\textbf{Student:} Two sensors blur an image by the same amount. In one, electrons wander into neighbouring pixels. In the other, pixel voltages leak into each other through capacitances. Why should their detective quantum efficiencies differ?

\textbf{Lecturer:} Because the same average blur acts on the noise in two ways. Let me fix the premises.

The sensor has $M=L^2$ square pixels of pitch $p$, without gaps, and opposite edges are joined so that every pixel has the same surroundings. Photons arrive as a Poisson process with areal density
\begin{equation}
\lambda(\mathbf r)=\frac{Q}{p^2}\left[1+m\cos(2\pi\mathbf f\cdot\mathbf r+\varphi)\right],\qquad 0<m<1,
\label{eq:input}
\end{equation}
so $Q$ is the mean number of photons per pixel. Each photon independently releases one electron with probability $\eta$, and otherwise none. The frequency fits the array: $\mathbf f=(k_x,k_y)/(Lp)$ with integers $k_x,k_y$ not both zero, and $|f_x|,|f_y|<1/(2p)$.

\textbf{Student:} And what exactly is being compared?

\textbf{Lecturer:} The squared signal-to-noise ratio of the component at $\mathbf f$, at the output and at the input. For a complex sum $C$, I write
\begin{equation}
\mathrm{SNR}^2=\frac{|\langle C\rangle|^2}{\langle|C-\langle C\rangle|^2\rangle},\qquad
\mathrm{DQE}=\frac{\mathrm{SNR}^2_{\rm out}}{\mathrm{SNR}^2_{\rm in}}.
\label{eq:def}
\end{equation}
At the input, $C_{\rm in}=\sum e^{-2\pi i\mathbf f\cdot\mathbf r}$ runs over the photon positions. Campbell's theorem for a Poisson process gives its mean as $\int\lambda\,e^{-2\pi i\mathbf f\cdot\mathbf r}\,d^2r$ and its variance as $\int\lambda\,d^2r$. The array holds whole periods, so
\begin{equation}
\langle C_{\rm in}\rangle=\tfrac12 MQm\,e^{i\varphi},\qquad
\mathrm{Var}\,C_{\rm in}=MQ,\qquad
\mathrm{SNR}^2_{\rm in}=\tfrac14 MQm^2 .
\label{eq:snrin}
\end{equation}

\textbf{Student:} A pixel does not record positions, though. Where does its finite size enter?

\textbf{Lecturer:} In the mean count. Let $n_j$ be the number of electrons released in pixel $j$, whose centre is $\mathbf r_j$, and let $\theta_j=2\pi\mathbf f\cdot\mathbf r_j$ and $N=\eta Q$. Integrating \eqref{eq:input} over the pixel and multiplying by $\eta$ gives
\begin{equation}
\mu_j=\langle n_j\rangle=N\left[1+mA\cos(\theta_j+\varphi)\right],\qquad
A(\mathbf f)=\frac{\sin\pi pf_x}{\pi pf_x}\,\frac{\sin\pi pf_y}{\pi pf_y},
\label{eq:aperture}
\end{equation}
where a factor with zero frequency equals 1. Independent selection of photons keeps the process Poisson, and the pixels do not overlap, so the $n_j$ are independent Poisson numbers.

Now form $C_n=\sum_j n_je^{-i\theta_j}$. The sums $\sum_je^{-i\theta_j}$ and $\sum_je^{-2i\theta_j}$ both vanish, because neither $\mathbf f$ nor $2\mathbf f$ is a multiple of $1/p$ in both components. What remains is
\begin{equation}
\langle C_n\rangle=\tfrac12 MNmA\,e^{i\varphi},\qquad
\mathrm{Var}\,C_n=\sum_j\mu_j=MN .
\label{eq:counts}
\end{equation}

\textbf{Student:} So far there is no blur. How do you make it equal in the two sensors?

\textbf{Lecturer:} With one set of numbers $k_{\mathbf d}\ge0$, where $\mathbf d$ is the displacement between pixels, $\sum_{\mathbf d}k_{\mathbf d}=1$ and $k_{-\mathbf d}=k_{\mathbf d}$. In the hopping sensor, $k_{\mathbf d}$ is the probability that an electron is collected at displacement $\mathbf d$, independently of the other electrons and of its starting point within the pixel. In the coupled sensor, $k_{\mathbf d}$ is the fixed fraction of a pixel's signal that appears at displacement $\mathbf d$. Signals are expressed in electrons. Either way, the mean signal before readout is
\begin{equation}
\langle y_i\rangle=\sum_jk_{\mathbf r_i-\mathbf r_j}\,\mu_j .
\label{eq:mean}
\end{equation}
Multiply by $e^{-i\theta_i}$, sum over $i$, and put $\mathbf r_i=\mathbf r_j+\mathbf d$. The double sum factorises:
\begin{equation}
\langle C_y\rangle=T\,\langle C_n\rangle,\qquad
T(\mathbf f)=\sum_{\mathbf d}k_{\mathbf d}\,e^{-2\pi i\mathbf f\cdot\mathbf d}.
\label{eq:transfer}
\end{equation}
The symmetry of $k_{\mathbf d}$ makes $T$ real, and the triangle inequality gives $|T|\le1$. Finally, readout adds to each pixel an independent error of zero mean and standard deviation $s$ electrons, after the hopping or the coupling. It leaves $\langle C_y\rangle$ unchanged and adds $Ms^2$ to the variance.

\textbf{Student:} Then take the hopping sensor. An electron that moves next door is missing at home. Shouldn't neighbouring pixels be anticorrelated?

\textbf{Lecturer:} They would be if the number released were fixed. Follow the electrons from one pixel $j$. Let $h_i$ of them end in pixel $i$, with probability $q_i=k_{\mathbf r_i-\mathbf r_j}$. For given $n_j$ the $h_i$ are multinomial, so
\begin{equation}
\mathrm{Cov}(h_i,h_l\,|\,n_j)=n_j\left(q_i\delta_{il}-q_iq_l\right),\qquad
\langle h_i\,|\,n_j\rangle=n_jq_i .
\label{eq:multi}
\end{equation}
The law of total covariance adds the average of the first expression to the covariance of the conditional means. Since $\mathrm{Var}\,n_j=\mu_j$,
\begin{equation}
\mathrm{Cov}(h_i,h_l)=\mu_j\left(q_i\delta_{il}-q_iq_l\right)+\mu_jq_iq_l=\mu_jq_i\,\delta_{il}.
\label{eq:cancel}
\end{equation}
Your anticorrelation is the term $-\mu_jq_iq_l$. The fluctuation of the number released cancels it.

\textbf{Student:} That is for one source pixel. What about all of them together?

\textbf{Lecturer:} Different source pixels are independent, so their covariances add, giving $\mathrm{Cov}(y_i,y_l)=\langle y_i\rangle\delta_{il}$. The variance of $C_y$ before readout is then $\sum_i\langle y_i\rangle=\sum_j\mu_j=MN$. The signal has acquired a factor $T$, while the shot noise has not changed. With read noise,
\begin{equation}
\mathrm{SNR}^2_{\rm hop}=\frac{\tfrac14M^2N^2m^2A^2T^2}{M(N+s^2)} .
\label{eq:snrhop}
\end{equation}
Dividing by \eqref{eq:snrin} and using $N/Q=\eta$ gives
\begin{equation}
\boxed{\mathrm{DQE}_{\rm hop}=\frac{\eta A^2T^2}{1+s^2/N}}
\label{eq:hop}
\end{equation}

\textbf{Student:} And the coupled sensor? Its pixels contain the same shot noise to begin with.

\textbf{Lecturer:} Yes, but now $y_i=\sum_jk_{\mathbf r_i-\mathbf r_j}n_j$ holds for each exposure, and not just on average. The factorisation that led to \eqref{eq:transfer} therefore applies to the fluctuating sums themselves: $C_y=T\,C_n$. Its variance is $T^2MN$, and readout adds $Ms^2$. Hence
\begin{equation}
\mathrm{SNR}^2_{\rm cap}=\frac{\tfrac14M^2N^2m^2A^2T^2}{M(NT^2+s^2)},
\label{eq:snrcap}
\end{equation}
and division by \eqref{eq:snrin} gives
\begin{equation}
\boxed{\mathrm{DQE}_{\rm cap}=\frac{\eta A^2T^2}{T^2+s^2/N}}
\label{eq:cap}
\end{equation}

\textbf{Student:} Can't I repair the hopping sensor afterwards? I know $T$, so I divide the spectrum by it.

\textbf{Lecturer:} For $T\ne0$ that restores the mean component in both sensors. The variances become
\begin{equation}
\frac{M(N+s^2)}{T^2}\quad\text{(hopping)},\qquad
M\left(N+\frac{s^2}{T^2}\right)\quad\text{(coupling)}.
\label{eq:deconv}
\end{equation}
Division multiplies $|\langle C_y\rangle|^2$ and the variance by the same factor, so neither DQE changes. In the coupled sensor the division returns the shot noise to its original value $MN$. In the hopping sensor it raises the shot noise to $MN/T^2$.

\textbf{Student:} Perhaps a cleverer algorithm than a Fourier sum would recover what hopping removed?

\textbf{Lecturer:} Test that with the Fisher information about $m$, which bounds the variance of every unbiased estimator through the Cram\'er--Rao inequality. Set $s=0$, take $\mathbf f$ and $\varphi$ as known, and evaluate at $m=0$. By the splitting and superposition theorems for Poisson numbers, the hopped counts $y_i$ are independent Poisson numbers. Their means are $N[1+mAT\cos(\theta_i+\varphi)]$, so
\begin{equation}
I_{\rm hop}=\sum_i\frac{(\partial\langle y_i\rangle/\partial m)^2}{\langle y_i\rangle}
=NA^2T^2\sum_i\cos^2(\theta_i+\varphi)=\tfrac12MNA^2T^2 .
\label{eq:fisher}
\end{equation}
The last step uses $\sum_ie^{2i\theta_i}=0$. Before hopping, the same calculation with $T=1$ gives $\tfrac12MNA^2$. Hopping therefore removes the fraction $1-T^2$ of the information held by the counts $n_j$, whatever is done with the data later.

\textbf{Student:} And coupling removes none?

\textbf{Lecturer:} None, if $T$ is nonzero at every frequency of the array. The map from the $n_j$ to the $y_i$ is then invertible and does not depend on $m$, so the likelihood carries the same information, $I_{\rm cap}=\tfrac12MNA^2$. The DQE agrees: as $s\to0$,
\begin{equation}
\mathrm{DQE}_{\rm hop}\to\eta A^2T^2,\qquad
\mathrm{DQE}_{\rm cap}\to\eta A^2 .
\label{eq:limits}
\end{equation}
The factors $\eta$ and $A^2$ are common to both sensors. They come from undetected photons and from the pixel aperture, before any sharing.

\textbf{Student:} Does the distinction survive when read noise is large?

\textbf{Lecturer:} Divide the two results:
\begin{equation}
\frac{\mathrm{DQE}_{\rm cap}}{\mathrm{DQE}_{\rm hop}}=\frac{1+s^2/N}{T^2+s^2/N}\ge1 .
\label{eq:ratio}
\end{equation}
This ratio is $1/T^2$ at $s=0$ and tends to 1 as $s^2/N\to\infty$. In that limit both sensors pass a signal reduced by $T$ into the same read noise.

\textbf{Student:} Put in numbers for a back-illuminated CMOS pixel that loses 5\% of its electrons to each neighbour.

\textbf{Lecturer:} Take the four nearest neighbours, each with $k_{\mathbf d}=a$, and leave $1-4a$ in the home pixel. Then
\begin{equation}
T=1-4a+2a\left[\cos(2\pi pf_x)+\cos(2\pi pf_y)\right]\ge1-8a=0.600 .
\label{eq:five}
\end{equation}
This is positive, so the coupled sensor with the same $a$ is invertible. Choose $pf_x=0.4$ and $f_y=0$, with $L$ a multiple of 5 so that this frequency fits the array. The model has an assumed quantum efficiency $\eta=0.8$, an assumed exposure of $Q=100$ photons per pixel and an assumed read noise of $s=2$ electrons. These give
\begin{equation}
N=80,\qquad \frac{s^2}{N}=0.0500,\qquad A=0.757,\qquad T=0.819.
\label{eq:values}
\end{equation}
Equations \eqref{eq:hop} and \eqref{eq:cap} then yield
\begin{equation}
\mathrm{DQE}_{\rm hop}=0.293,\qquad \mathrm{DQE}_{\rm cap}=0.426.
\label{eq:result}
\end{equation}

\textbf{Student:} And with a perfect readout?

\textbf{Lecturer:} For $s=0$ they become 0.307 and 0.458. The coupled sensor reaches $\eta A^2$, while the diffusing pixel stays below it by the factor $T^2=0.671$. At this frequency and at $m=0$, random hopping has removed 32.9\% of the information about $m$ held by the pixel counts $n_j$ before hopping.

The step from \eqref{eq:hop} and \eqref{eq:cap} to their limits \eqref{eq:limits} is plotted here against $pf_x$, with and without the read noise of $s=2$ electrons, for $f_y=0$, $a=5$\%, $\eta=0.8$ and $Q=100$ photons per pixel. At equal read noise the two sensors start together at low frequency, and the hopping sensor then falls below the coupled one. Towards the right-hand edge, even a perfect readout leaves the hopping sensor below the coupled sensor with read noise.

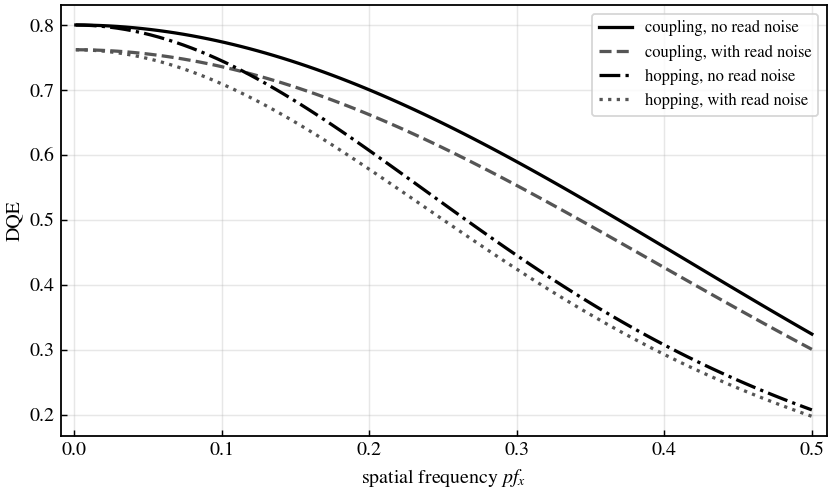

